Dear colleague,

A closure of the Ornstein–Zernike equation leads to the thermodynamics of a fluid by three routes: through the energy, through the virial and through the compressibility. I shall derive the three conditions under which these routes belong to a single free energy, establish how far any two of the conditions imply the third, and evaluate them for a one-component plasma model of liquid caesium.

1. Premises and notation

Take N identical classical particles in a volume V, with number density ρ = N/V and β = 1/(k_B T). My premises are these.

(a) The potential energy Φ is a sum over pairs of a potential v(r) that depends neither on ρ nor on β. It is differentiable for r > 0 and, until section 6, of short range, so that the integrals below converge.

(b) The thermodynamic limit exists, and the states considered are uniform, isotropic and of one phase. They fill a rectangle in the (β, ρ) plane, on which the free energy F is smooth.

(c) The free energy is local at long wavelengths. For a density that varies more and more slowly in space, it tends to the volume integral of the free-energy density of the uniform fluid, taken at the local density.

Derivatives with respect to β are taken at fixed ρ, and conversely. The pair distribution function g(r) is normalised so that the mean number of pairs with separation in d³r is (Vρ²/2) g(r) d³r, and h = g − 1. A hat denotes the Fourier transform, as in ĥ(k) = ∫ h(r) exp(−ik·r) d³r.

With U the internal energy and P the pressure, I use the variables

φ = βF/V,  w = U/V,  p = βP,  K = ∂p/∂ρ,

so that ρk_B T K is the isothermal bulk modulus. Thermodynamics gives U = ∂(βF)/∂β and P = −∂F/∂V at fixed N. Insert βF = Vφ(β, N/V) and use ∂ρ/∂V = −ρ/V. The result is

w = ∂φ/∂β,  p = ρ ∂φ/∂ρ − φ,  K = ρ ∂²φ/∂ρ².  (1)

The third relation is the density derivative of the second, in which the two terms ∂φ/∂ρ cancel.

2. The three routes

The free energy is given by βF = −ln Q, where Q is the integral of exp(−βΦ) over all positions, divided by N! Λ³ᴺ. The thermal wavelength Λ is proportional to √β.

For the energy route, differentiate with respect to β. This gives U = (3/2)(N/β) + ⟨Φ⟩. Expressing the mean of the pair sum through g, we have

w = 3ρ/(2β) + (ρ²/2) ∫ g(r) v(r) d³r.  (2)

For the virial route, measure all coordinates in units of V^(1/3). The integral then acquires a factor Vᴺ, its limits no longer depend on V, and each pair separation obeys ∂r/∂V = (1/3)(r/V). Hence p = ∂(ln Q)/∂V equals ρ minus (1/3)(β/V) times the mean pair sum of r v′(r), the prime denoting d/dr. That is,

p = ρ − (βρ²/6) ∫ g(r) r v′(r) d³r.  (3)

For the compressibility route, let F[n] be the intrinsic free-energy functional of a density profile n(r). The direct correlation function c is defined by its second derivative at n = ρ:

β δ²F/δn(r)δn(r′) = δ(r − r′)/ρ − c(|r − r′|).

In an external potential ψ and at chemical potential μ, equilibrium requires δF/δn = μ − ψ. The kernel above is therefore the inverse of the response of n to β(μ − ψ). By the fluctuation–response theorem of the grand ensemble, that response is the density covariance ρδ(r − r′) + ρ²h(|r − r′|). The Fourier transforms of two inverse kernels multiply to one, which gives the Ornstein–Zernike equation for the structure factor S:

S(k) = 1 + ρĥ(k) = 1/[1 − ρĉ(k)].  (4)

Now impose a weak modulation n = ρ + ε cos kz. The term of first order in ε averages to zero. The second-order term carries a factor 1/2 from the Taylor expansion and another from the mean of cos² kz, so that to this order

βΔF/V = (ε²/4) [1/ρ − ĉ(k)].  (5)

By premise (c), the same quantity tends for k → 0 to the spatial mean of φ(β, n) − φ(β, ρ), which is (ε²/4) ∂²φ/∂ρ². Equating the two, multiplying by ρ and using (1), we obtain

K = 1 − ρĉ(0).  (6)

3. The consistency conditions

A closure is a second relation between h, c and v. Solved together with (4), it supplies approximate functions g and c at each state. From here on, w, p and K denote the three functions of β and ρ that result when these approximations are inserted in (2), (3) and (6). In particular p is the virial pressure multiplied by β, and K stands for 1 − ρĉ(0), no longer for ∂p/∂ρ. I assume that all three have continuous second derivatives on the rectangle.

I call the closure consistent if one function φ satisfies all three relations (1) with these w, p and K. Necessary conditions follow by eliminating φ from each pair of relations.

Virial and compressibility. The density derivative of the second relation in (1) is ρ ∂²φ/∂ρ², which by the third is K. Therefore

∂p/∂ρ = 1 − ρĉ(0).  (7)

Virial and energy. In terms of f = φ/ρ, the first two relations in (1) read ∂f/∂β = w/ρ and ∂f/∂ρ = p/ρ². The mixed second derivatives of f are equal, so ∂(p/ρ²)/∂β = ∂(w/ρ)/∂ρ. Multiplying by ρ and noting that w/ρ = U/N, we find

∂(p/ρ)/∂β = ρ ∂(U/N)/∂ρ.  (8)

Compressibility and energy. Differentiate the third relation in (1) with respect to β, exchange the order of the derivatives and use the first relation. This gives

∂[1 − ρĉ(0)]/∂β = ρ ∂²(U/V)/∂ρ².  (9)

To measure the violation of these conditions, I define three defects:

A = ∂p/∂ρ − K,
B = ∂p/∂β − ρ ∂w/∂ρ + w,
C = ∂K/∂β − ρ ∂²w/∂ρ².  (10)

A and C are the left side minus the right side of (7) and (9). B is ρ times that difference for (8), because ρ² ∂(w/ρ)/∂ρ = ρ ∂w/∂ρ − w. The ideal gas, with p = ρ, w = 3ρ/(2β) and K = 1, makes all three defects vanish.

4. Conditions (7) and (8) are sufficient

Suppose that A = B = 0 throughout the rectangle. Choose a reference state (β₀, ρ₀) in it and define

f(β, ρ) = ∫ [w(β′, ρ₀)/ρ₀] dβ′ + ∫ [p(β, ρ′)/ρ′²] dρ′,  (11)

where the first integral runs from β₀ to β and the second from ρ₀ to ρ. Both paths lie inside the rectangle. Differentiation with respect to ρ gives ∂f/∂ρ = p/ρ² at once.

On differentiating with respect to β, the first integral gives w(β, ρ₀)/ρ₀. In the second, B = 0 turns the differentiated integrand into ∂(w/ρ′)/∂ρ′, whose integral is w(β, ρ)/ρ − w(β, ρ₀)/ρ₀. The sum is ∂f/∂β = w/ρ.

Thus φ = ρf satisfies the first two relations in (1). It follows that ρ ∂²φ/∂ρ² = ∂p/∂ρ, and A = 0 makes this equal to K, which is the third relation. A single free energy therefore exists. Since both first derivatives of f are fixed, f is unique up to an additive constant.

5. How far two conditions imply the third

Differentiate the first two defects:

∂A/∂β = ∂²p/∂β∂ρ − ∂K/∂β,
∂B/∂ρ = ∂²p/∂ρ∂β − ρ ∂²w/∂ρ².

In the second line the two terms ∂w/∂ρ have cancelled. On subtraction the mixed derivatives of p cancel too, leaving

C = ∂B/∂ρ − ∂A/∂β.  (12)

This identity holds for any closure with the assumed smoothness, whether or not it is consistent. There are three cases, in each of which two conditions are supposed to hold throughout the rectangle.

If (7) and (8) hold, then A = B = 0, and (12) gives C = 0. Condition (9) follows without further information.

If (7) and (9) hold, then ∂B/∂ρ = 0, so B is a function of β alone. Condition (8) follows provided that it holds on one isochore, or in a limit. It is enough that the rectangle extend to ρ → 0 and that ∂p/∂β and ρ ∂w/∂ρ − w both tend to zero there.

If (8) and (9) hold, then ∂A/∂β = 0, so A is a function of ρ alone. Condition (7) follows provided that it holds on one isotherm, or in a limit. It is enough that the rectangle extend to β → 0 and that ∂p/∂ρ and K both tend to the ideal value 1 there.

The two provisos cannot be dropped. Start from a consistent set w, p, K and add to p a non-constant function of β: A and C remain zero, but B does not. Add instead to K a non-zero function of ρ: B and C remain zero, but A does not.

Nor is it enough to impose two conditions at a single state. Adding to K a term proportional to β − β₀ leaves A = B = 0 at β = β₀, while C differs from zero there. Any two conditions thus imply the third when they hold over the whole region and, if (9) is one of the two, when the integration constant is fixed by a boundary value.

6. The one-component plasma

Now let the particles be point ions of charge Ze in a uniform neutralising background, which does not respond to them and has no energy other than the electrostatic one. Then v(r) = q²/r, with q² = (Ze)²/(4πε₀). I assume that h and c + βv decay fast enough for the following integrals to converge.

Per unit volume, the ion–ion energy is (ρ²/2) ∫ g v d³r, the ion–background energy is −ρ² ∫ v d³r, and the energy of the background with itself is (ρ²/2) ∫ v d³r. Adding the integrands replaces g by h in (2). The reduced potential energy per ion, u = β⟨Φ⟩/N, is therefore

u = (βρ/2) ∫ h v d³r = (βq²/π) ∫ [S(k) − 1] dk.  (13)

The last integral runs from 0 to ∞ and follows from Parseval's theorem with v̂(k) = 4πq²/k².

I define the pressure by compressing the background together with the ions, so that the system stays neutral. All three electrostatic terms scale as an inverse length, whence ∂Φ/∂V = −(1/3)(Φ/V). The energy and virial routes become

w = (ρ/β)(3/2 + u),  p = ρ(1 + u/3).  (14)

The compressibility route needs a change in premise (c). A modulation of the ions against the fixed background creates a net charge, whose mean-field energy contributes (ε²/4) βv̂(k) to (5) and diverges as k → 0. I therefore require locality of the remainder of the functional, after this term has been removed, with φ the free-energy function of the neutral plasma. The argument that led to (6) then applies with ĉ + βv̂ in place of ĉ:

K = 1 − ρ ∫ [c(r) + βv(r)] d³r.  (15)

This K replaces 1 − ρĉ(0) in (7) and (9). Sections 3 to 5 used nothing about w, p and K beyond (1) and smoothness, so they remain valid. Combining (15) with (4) shows how you would read K from a structure factor of this model:

1/S(k) − κ²/k² → K as k → 0,  κ² = 4πβρq².  (16)

Since κ²/k² dominates at small k, a negative K is compatible with a positive S there.

Introduce the ion-sphere radius a = [3/(4πρ)]^(1/3) and the coupling parameter Γ = βq²/a. With lengths measured in units of a, the density is the fixed number 3/(4π) and βv is Γ divided by the distance. For a closure that is built from h, c and βv and brings no length of its own, u and K are thus functions of Γ alone.

Write D = Γ d/dΓ. Because Γ is proportional to βρ^(1/3), the operator β ∂/∂β acts on such functions as D, and ρ ∂/∂ρ acts as D/3. From (14),

β ∂(p/ρ)/∂β = Du/3,  βρ ∂(w/ρ)/∂ρ = Du/3.

Hence B = 0 whatever the function u(Γ) may be. For this plasma, agreement of the energy and virial routes follows from scaling and says nothing about the quality of such a closure.

Next, the density derivative of the virial pressure, which I call Kᵥ, and the first defect are

Kᵥ = 1 + u/3 + Du/9,  A = Kᵥ − K.  (17)

For the last defect, (14) gives β ∂w/∂ρ = 3/2 + u + Du/3. Applying ρ ∂/∂ρ once more gives βρ ∂²w/∂ρ² = Du/3 + D²u/9, so that

βC = DK − Du/3 − D²u/9 = −DA,  (18)

in agreement with (12). The three conditions have reduced to the single equation Kᵥ = K. Condition (9) makes A constant, and the constant is zero if u and Du tend to 0 and K tends to 1 as Γ → 0.

The equation Kᵥ = K can be solved for the energy. Since D(Γ³u) = Γ³(3u + Du), it reads D(Γ³u) = 9Γ³(K − 1). Denote by u* the solution for which Γ³u* vanishes as Γ → 0. Then

u*(Γ) = (9/Γ³) ∫ Γ′² [K(Γ′) − 1] dΓ′,  (19)

with the integral running from 0 to Γ. This is the energy that the compressibility route implies, and a consistent closure with Γ³u → 0 has u* = u.

7. Numerical illustration: a model of liquid caesium

I represent liquid caesium by this plasma, with an assumed valence Z = 1, an assumed ion density ρ = 8 nm⁻³ and an assumed temperature T = 350 K. These are round model parameters, and all the results below are the model's. They give a = 0.310 nm and Γ = 153.9.

As the closure I take the soft mean spherical approximation: g = 0 for r < σ and c = −βv for r > σ, with σ chosen so that c is continuous. The length σ belongs to the closure and the potential remains q²/r, so (14) is unchanged. Since continuity fixes σ, no independent length enters, and (17) to (19) apply.

I use the known Palmer–Weeks solution of the mean spherical approximation for charged spheres in a uniform background, taken at zero contact value of g, and check it numerically below. Put η = πρσ³/6 and y = κσ, so that y² = 12Γη^(2/3) and βq²/σ = y²/(24η). With the abbreviation ξ = √[12η(2 + η)], the solution is

y = ξ(2 + 4η + ξ)/[2(1 − η)³],
u = −[(1 + η − η²/5) y² − yξ]/(24η).  (20)

For x = r/σ < 1 its direct correlation function is

c = c₀ + c₂x² + c₃x³ + c₅x⁵,
c₂ = y²/6,  c₃ = η(c₀ + 2u)/2,  c₅ = ηy²/60.  (21)

Continuity at x = 1 requires c₀ + c₂ + c₃ + c₅ = −y²/(24η), which gives

c₀ = −[y²/(24η) + c₂ + c₅ + ηu]/(1 + η/2).

In (15) the integrand vanishes for x > 1, and ρ d³r = 24ηx² dx. Integrating term by term, we get

K = 1 − y²/2 − 24η (c₀/3 + c₂/5 + c₃/6 + c₅/8).  (22)

Finally, the first line of (20) and y² = 12Γη^(2/3) give

Γ = η^(1/3) (2 + η)(2 + 4η + ξ)²/[4(1 − η)⁶].  (23)

The numerator increases and the denominator decreases with η, so Γ rises monotonically from 0 to ∞ as η goes from 0 to 1. Each Γ therefore has one η, and D is evaluated as Γ (dΓ/dη)⁻¹ d/dη.

For our state, (23) gives η = 0.318, or σ = 1.37 a, and (20) gives u = -134.9. As a check on the solution, I insert its c in (4). Numerical Fourier inversion then yields h(σ/2) = -1.000, where the closure demands −1, and the integral over k in (13) yields u = -134.9.

The two sides of each consistency condition come out as follows.

Condition (7): the virial side is Kᵥ = -59.2, and the compressibility side is K = -81.8. The defect is A = 22.7.

Condition (8), multiplied by β: both sides equal Du/3 = -45.6, and B = 0.

Condition (9), multiplied by β: the compressibility side is DK = -87.5, and the energy side is Du/3 + D²u/9 = -60.9. The defect is βC = -26.6, which equals −DA, as (18) requires.

In laboratory units, the bulk modulus ρk_B T K of the model is −2.29 GPa if taken from the virial pressure, and −3.16 GPa if taken from the small-k structure factor through (16). Likewise (19) gives u* = -183.4, against u = -134.9 from the energy route. At this state the closure satisfies (8) but violates (7) and (9), so no single free energy reproduces all three of its routes.

The gap between the curves of Kᵥ and K against Γ, small at weak coupling, widens steadily at strong coupling, where K falls faster. The curves follow from (17) and (20) to (23) with no other parameter, and a consistent closure would make them coincide. Their vertical separation is the defect A, which reaches 22.7 at the marked state of the caesium model, Γ = 153.9.

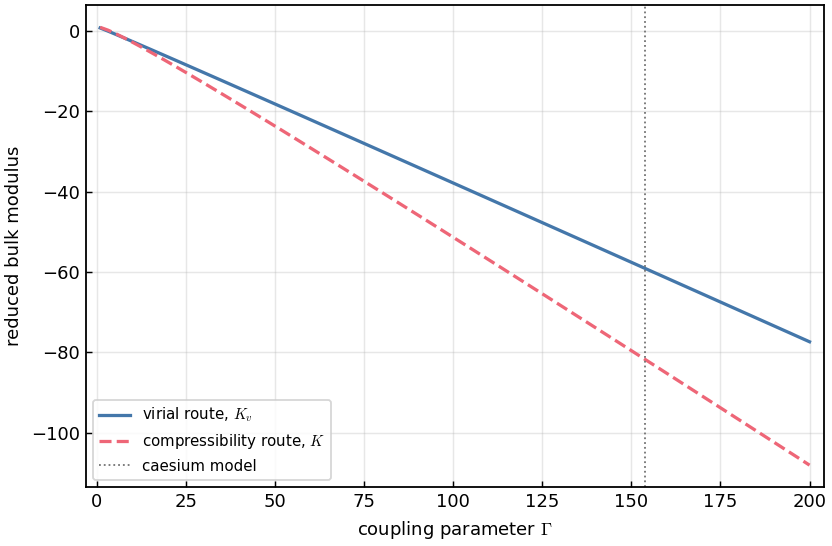

With best regards